## Does the $p/R$ law for buried oxygen vacancies survive if the growing film uses up the oxygen?

I'm modelling an IGZO channel sputtered in argon with 2 to 10 percent oxygen. Vacant oxygen sites in the surface layer, of thickness $a$, fill at the first-order rate $kp$ while the film grows at rate $R$. This gives the buried vacancy fraction

$$f=f_0\,e^{-kpa/R},$$

so oxygen pressure and growth rate enter only as $p/R$. For $p$ I insert the oxygen pressure set before deposition starts. But filling vacancies removes oxygen from the gas. Where does the derivation ignore this, and how much does it change $f$?

---

## Answer

**The $p/R$ scaling survives, but the pure exponential does not.** To first order, uptake raises $f$ by a fraction $\kappa(1-e^{-x})$, with $x$ and $\kappa$ defined below. In the model film here, that is 2.80 percent at the low-oxygen end and 5.90 percent at the high end.

### Where the assumption enters

Let $z$ be depth below the moving surface, and let $f$ be the fraction of oxygen sites that are vacant. In steady growth a site sinks at speed $R$, so

$$R\,\frac{df}{dz}=-kp\,f,\qquad f(0)=f_0 .$$

Integrating to $z=a$, where filling stops, gives your law with $p$ the pressure *during growth*. The assumption comes in when you replace $p$ by $p_0$, the oxygen partial pressure with the same feed and pumping but no uptake.

### Oxygen balance

I keep $k$, $a$ and $f_0$ fixed and treat the chamber as well mixed, at temperature $T$, with volumetric pumping speed $S$. The film grows at rate $R$ over a total area $A$ and has $n$ oxygen sites per volume, filled or vacant. Gas-phase oxygen is lost only to the pump and to vacancy filling.

Vacancies enter the surface layer at the rate $ARnf_0$ and leave it at the rate $ARnf$. Each filled one takes half an O₂ molecule. In steady state, feed equals pumping plus uptake:

$$\frac{Sp_0}{k_BT}=\frac{Sp}{k_BT}+\frac{ARn}{2}(f_0-f).$$

Hence

$$p=p_0-gR(f_0-f),\qquad g=\frac{k_BT\,A\,n}{2S}.$$

The pressure drop carries a factor $R$, which cancels the $1/R$ in the exponent. With

$$u=\frac{f}{f_0},\qquad x=\frac{kap_0}{R},\qquad \kappa=kagf_0,$$

the burial law becomes

$$\ln u=-x+\kappa(1-u).$$

Neither $p_0$ nor $R$ appears in $\kappa$, so $f$ still depends on them only through $p_0/R$.

### The first correction

At $\kappa=0$, $u=e^{-x}$. Putting this into the term that already carries $\kappa$ gives, to first order,

$$\boxed{f\simeq f_0e^{-x}\left[1+\kappa\left(1-e^{-x}\right)\right]}$$

The sign is positive because uptake lowers the pressure, so more vacancies are buried.

The full equation can also be solved. Rearranged, it reads $\kappa u\,e^{\kappa u}=\kappa e^{\kappa-x}$, so

$$u=\frac{W(\kappa e^{\kappa-x})}{\kappa},$$

where $W$ is the principal branch of the Lambert function, defined by $We^W=y$.

### How large is it here?

No measured rate constant enters this estimate. It describes a model IGZO film with these assumed parameters:

- **Gas:** total pressure before uptake 0.5 Pa, $T=$ 300 K, $S=$ 0.1 m³/s
- **Growth:** $R=$ 0.1 nm/s, $A=$ 0.1 m²
- **Film:** $a=$ 0.3 nm, $n=$ 5 × 10²² cm⁻³, $f_0=$ 0.1
- **Filling:** $k=$ 20 Pa⁻¹ s⁻¹

I read the oxygen percentage as the share of total pressure before uptake. The parameters give $\kappa=$ 0.0621.

| Quantity | 2 percent O₂ | 10 percent O₂ |
|---|---:|---:|
| $x$ | 0.600 | 3 |
| $f/f_0$, original law | 0.549 | 0.0498 |
| $f/f_0$, full balance | 0.564 | 0.0528 |
| Drop in oxygen pressure (percent) | 4.52 | 1.96 |
| Rise in $f$, first order (percent) | 2.80 | 5.90 |
| Rise in $f$, full balance (percent) | 2.75 | 6.06 |

The relative pressure drop is *smaller* at the high-oxygen end, yet the relative error in $f$ is *larger*. The exponent responds to the absolute drop, $gR(f_0-f)$, which grows as more of the arriving vacancies are filled.

Oxygen percentage before uptake runs from 2 to 10 percent along the horizontal axis, with the total pressure fixed at 0.5 Pa, the growth rate at 0.1 nm/s and the other model parameters at the values listed above. As it increases, the relative pressure drop falls while the rise in $f$ over the original law grows, so the two curves cross. The first-order correction stays close to the full balance throughout.

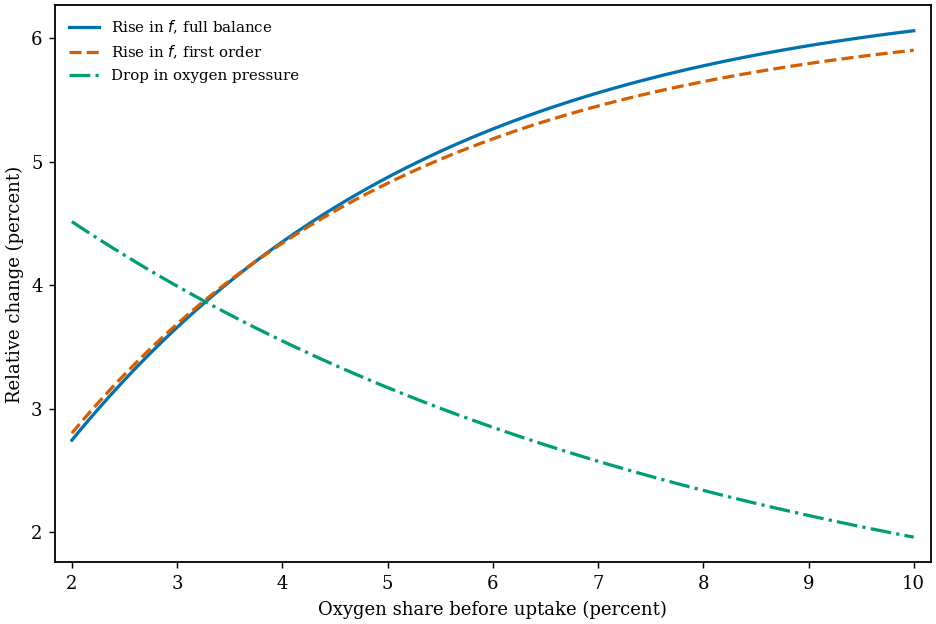

### What this means for using the law

- **Within one chamber:** at fixed $k$, $a$, $f_0$, $T$, $n$, $A$ and $S$, runs with equal $p_0/R$ still give equal $f$.
- **Between chambers:** equal $p_0/R$ is not enough. Since $\kappa\propto A/S$, doubling the pumping speed at fixed $p_0$ halves $\kappa$.
- **When fitting:** for large $x$, $u\to0$ and the balance tends to $f=f_0e^{\kappa}e^{-x}$. A straight line through $\ln f$ against $p_0/R$ in that limit has the original slope, $-ka$, but its intercept gives $f_0e^{\kappa}$ instead of $f_0$. For the model film, that overstates $f_0$ by a factor of 1.06.